\section*{All-pass ring: two amplitudes, one loop}

\textbf{Claim.} A bus waveguide feeds a ring through a lossless coupler. Let $t$ be the magnitude of the coupler's self-coupling, $a$ the field amplitude left after one round trip, and $p$ the round-trip phase, including the phase picked up in the coupler. For $0<a<1$ and $0\le t\le 1$ the power transmission of the bus is
\begin{equation}
T=\frac{a^2-2at\cos p+t^2}{1-2at\cos p+a^2t^2},
\label{claim}
\end{equation}
and it vanishes if and only if $p$ is a multiple of $2\pi$ and $t=a$. I want the smallest model that gives this without approximation, and then I want to see how much of the model the claim needs.

\textbf{Premises and conventions.} Everything is linear and in steady state, with time factor $e^{-i\omega\tau}$, so a forward wave gains phase as $e^{+i\beta z}$. The bus and the ring each carry one mode in one direction, with no reflection. Squared amplitudes are powers, and the input power is 1. All ring loss sits in the return path outside the coupler.

\section*{The model}

I keep one bus amplitude $A_1$ and one ring amplitude $A_2$. Over a length $l$ the two guides run side by side with equal propagation constant $\beta$ and real exchange rate $\kappa$:
\begin{equation}
\frac{d}{dz}\begin{pmatrix}A_1\\A_2\end{pmatrix}
=i\begin{pmatrix}\beta&\kappa\\ \kappa&\beta\end{pmatrix}
\begin{pmatrix}A_1\\A_2\end{pmatrix}.
\end{equation}
The sum and the difference of the amplitudes advance with $\beta+\kappa$ and $\beta-\kappa$. Recombining them at $z=l$, with $\psi=\beta l$, gives the coupler matrix
\begin{equation}
S=e^{i\psi}\begin{pmatrix}t&ik\\ ik&t\end{pmatrix},\qquad
t=\cos\kappa l,\quad k=\sin\kappa l .
\label{coupler}
\end{equation}
I stay on the branch $0\le\kappa l\le\pi/2$, where $t$ and $k$ are not negative.

Let $b_1$ and $b_2$ be the amplitudes leaving the coupler in the bus and in the ring. The return path has phase $\varphi$ and hands $a e^{i\varphi}b_2$ back to the coupler. The whole problem is then two linear equations:
\begin{align}
b_1&=e^{i\psi}\left(t+ik\,a e^{i\varphi}b_2\right),\\
b_2&=e^{i\psi}\left(ik+t\,a e^{i\varphi}b_2\right).
\end{align}
With $p=\varphi+\psi$, the second equation gives
\begin{equation}
b_2=\frac{ik\,e^{i\psi}}{1-at\,e^{ip}} .
\label{ring}
\end{equation}
I put this into the first and use $t^2+k^2=1$:
\begin{equation}
b_1=e^{i\psi}\left(t-\frac{k^2a e^{ip}}{1-at\,e^{ip}}\right)
=e^{i\psi}\,\frac{t-a e^{ip}}{1-at\,e^{ip}} .
\label{bus}
\end{equation}
The squared modulus of (\ref{bus}) is (\ref{claim}).

The middle form of (\ref{bus}) also shows the interference. Since $at<1$, I can expand the fraction in a geometric series:
\begin{equation}
b_1=e^{i\psi}\left[t-k^2a e^{ip}\sum_{n=0}^{\infty}\left(at\,e^{ip}\right)^n\right].
\end{equation}
The first term is light that stays in the bus. The term with index $n$ is light that has made $n+1$ round trips. At $p=0$ every ring term opposes the direct one.

\section*{Where the zero sits}

I write the numerator and the denominator of (\ref{claim}) as
\begin{equation}
N=(t-a)^2+4at\sin^2\frac p2,\qquad
D=(1-at)^2+4at\sin^2\frac p2 .
\end{equation}
Because $a<1$, $D$ is positive. Both terms of $N$ are non-negative, so $N=0$ needs $t=a$. Then $4at=4a^2>0$, and the second term forces $\sin(p/2)=0$. This proves both directions of the claim. The premise $a<1$ matters: at $a=t=1$ and $p=0$ the quotient is $0/0$.

The difference $D-N$ equals $(1-a^2)(1-t^2)$, so
\begin{equation}
1-T=\frac{(1-a^2)(1-t^2)}{D}=(1-a^2)\,|b_2|^2 .
\label{balance}
\end{equation}
The right side is the power lost in one pass of the return path. Power missing from the bus is therefore power lost in the ring. At fixed $a$, the circulating power $|b_2|^2$ is largest where $T=0$, and there it equals $1/(1-a^2)$.

\section*{A form that shows the symmetry}

On resonance the transmission depends on a single ratio. I define
\begin{equation}
u=\frac{1-t}{1+t}=\tan^2\frac{\kappa l}{2},\qquad
w=\frac{1-a}{1+a},\qquad r=\frac uw .
\end{equation}
Solving for $t$ and $a$ gives
\begin{equation}
t-a=\frac{2(w-u)}{(1+u)(1+w)},\qquad
1-at=\frac{2(w+u)}{(1+u)(1+w)} .
\end{equation}
Hence, at $p=0$,
\begin{equation}
b_1e^{-i\psi}=\frac{1-r}{1+r},\qquad
T_0=\left(\frac{1-r}{1+r}\right)^2 .
\label{ratio}
\end{equation}
Here $u$ measures the coupling and $w$ the loss, and the zero is at $r=1$. Replacing $r$ by $1/r$ leaves $T_0$ unchanged and reverses the sign of the amplitude. So an undercoupled ring ($r<1$, $t>a$) and an overcoupled one ($r>1$, $t<a$) can have equal dips, and the depth of a dip alone does not tell me which one I have.

If $a$ is known, the width separates them. Let $\Delta p$ be the full phase width at which $1-T$ has half its resonant value. There $D$ is twice $(1-at)^2$, so
\begin{equation}
\Delta p=4\arcsin\frac{1-at}{2\sqrt{at}},
\label{width}
\end{equation}
provided the argument does not exceed 1. At fixed $a$ the width grows as $t$ falls, so the overcoupled partner has the wider dip.

\section*{Numbers for a germanium-on-silicon model ring}

The loss is $\Lambda=3$ dB/cm at a wavelength of 5 $\mu$m; decibels refer to power. I assume a radius of 100 $\mu$m, an exchange rate $\kappa=10$ mm$^{-1}$ and a group index $n_g=4$. The loss applies to the full circumference $L=628$ $\mu$m. Because $a$ is a field amplitude, the exponent carries 20 and not 10:
\begin{equation}
a=10^{-\Lambda L/20}=0.97853,\qquad w=0.01085.
\end{equation}
One round trip loses 4.25 percent of the circulating power. Critical coupling needs $t=a$, which fixes the coupler length:
\begin{equation}
l_c=\frac{\arccos a}{\kappa}=20.8\ \mu\mathrm{m}.
\end{equation}
The bus then hands over the fraction $k^2=1-a^2$ of its power in a single pass, the same fraction that the ring loses per round trip. The circulating power is 23.5 times the input power. Their product, the lost power, equals the whole input.

For the spectrum I take $n_g$, $t$ and $a$ as constant across one resonance spacing. The phase then advances by $2\pi$ over the frequency interval
\begin{equation}
\nu_F=\frac{c}{n_gL}=119\ \mathrm{GHz},
\end{equation}
and the linewidth is $\delta\nu=\nu_F\,\Delta p/2\pi$. I set a resonance at the stated wavelength and define $Q=\nu_0/\delta\nu$, with $\nu_0$ the optical frequency there. Three coupler lengths, with $r=1/3$, $1$ and $3$, follow from $l=(2/\kappa)\arctan\sqrt{rw}$:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$r$ & $l$ ($\mu$m) & $t$ & $b_1e^{-i\psi}$ & $T_0$ & $\delta\nu$ (GHz) & $10^{-3}Q$\\
\hline
$1/3$ & 12.0 & 0.99279 & $+1/2$ & $1/4$ & 1.10 & 54.6\\
$1$ & 20.8 & 0.97853 & $0$ & $0$ & 1.65 & 36.4\\
$3$ & 35.7 & 0.93695 & $-1/2$ & $1/4$ & 3.30 & 18.2\\
\hline
\end{tabular}
\end{center}

The first and last rows are the pair predicted by (\ref{ratio}): equal depth, opposite sign, different width. Halfway between resonances, at $p=\pi$, the critically coupled ring transmits
\begin{equation}
T_\pi=\left(\frac{2a}{1+a^2}\right)^2=0.99953.
\end{equation}

The undercoupled and overcoupled curves start from the same transmission on resonance and then separate, the overcoupled one rising more slowly; only the critically coupled curve starts from zero. Plotted is $T$ against the detuning $\nu-\nu_0$ for the three coupler lengths of the table, with the loss held at 3 dB/cm, the radius at 100 $\mu$m and $n_g=4$. Each dip is symmetric about $\nu_0$, so I show only its upper half.

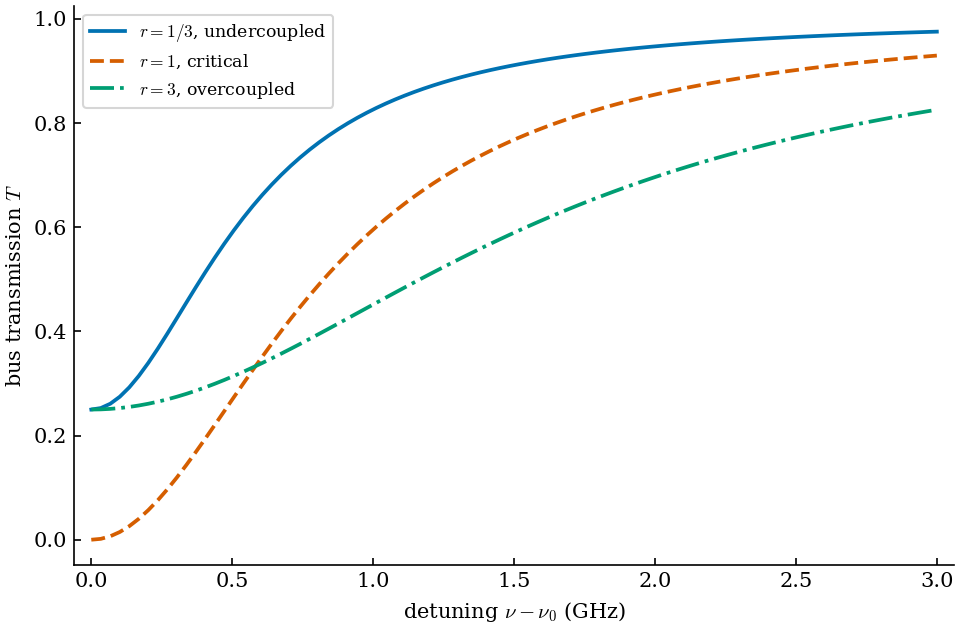

\section*{How closely must $t$ match $a$?}

Suppose I ask for $T_0\le T_m$ with $T_m=0.01$. With $q=\sqrt{T_m}$, (\ref{ratio}) turns this into
\begin{equation}
\frac{1-q}{1+q}\le r\le\frac{1+q}{1-q}.
\label{window}
\end{equation}
At the stated loss, the coupler length may lie between 18.8 and 22.9 $\mu$m.

I can also fix the coupler at $l_c$ and let the loss vary. Then $u$ stays put and $w=u/r$ moves. Inverting the definitions of $w$ and $a$ gives
\begin{equation}
\Lambda=\frac{20}{L}\log_{10}\frac{1+w}{1-w},
\end{equation}
so the condition holds for losses between 2.45 and 3.67 dB/cm. These windows belong to the model with its assumed radius and exchange rate.

\section*{Comparison with the general statement}

The model used a symmetric coupler with phase-matched guides. The claim asks for less. Any lossless two-by-two coupler is unitary, and I can write it with three free phases:
\begin{equation}
S=\begin{pmatrix}
t e^{i\theta_1}& ik\,e^{i\gamma}\\
ik\,e^{i(\theta_1+\theta_2-\gamma)}& t e^{i\theta_2}
\end{pmatrix},\qquad t^2+k^2=1 .
\end{equation}
Its determinant is $e^{i(\theta_1+\theta_2)}$. Closing the same loop gives
\begin{equation}
b_1=\frac{S_{11}-a e^{i\varphi}\det S}{1-a e^{i\varphi}S_{22}}
=e^{i\theta_1}\,\frac{t-a e^{i(\varphi+\theta_2)}}{1-at\,e^{i(\varphi+\theta_2)}} .
\end{equation}
This is (\ref{bus}) with $p=\varphi+\theta_2$. The phase $\theta_1$ multiplies the output and drops out of $T$; $\gamma$ cancels because light that enters the ring and leaves it again crosses the coupler once each way. The phase $\theta_2$ shifts the resonance and leaves the condition $t=a$ alone.

The two-amplitude model is thus the case $\theta_1=\theta_2=\gamma=\psi$. It reproduces the transmission for every $t$, $a$ and $p$ in the stated range. What it adds is the link $t=\cos\kappa l$, which turns the condition $t=a$ into a coupler length.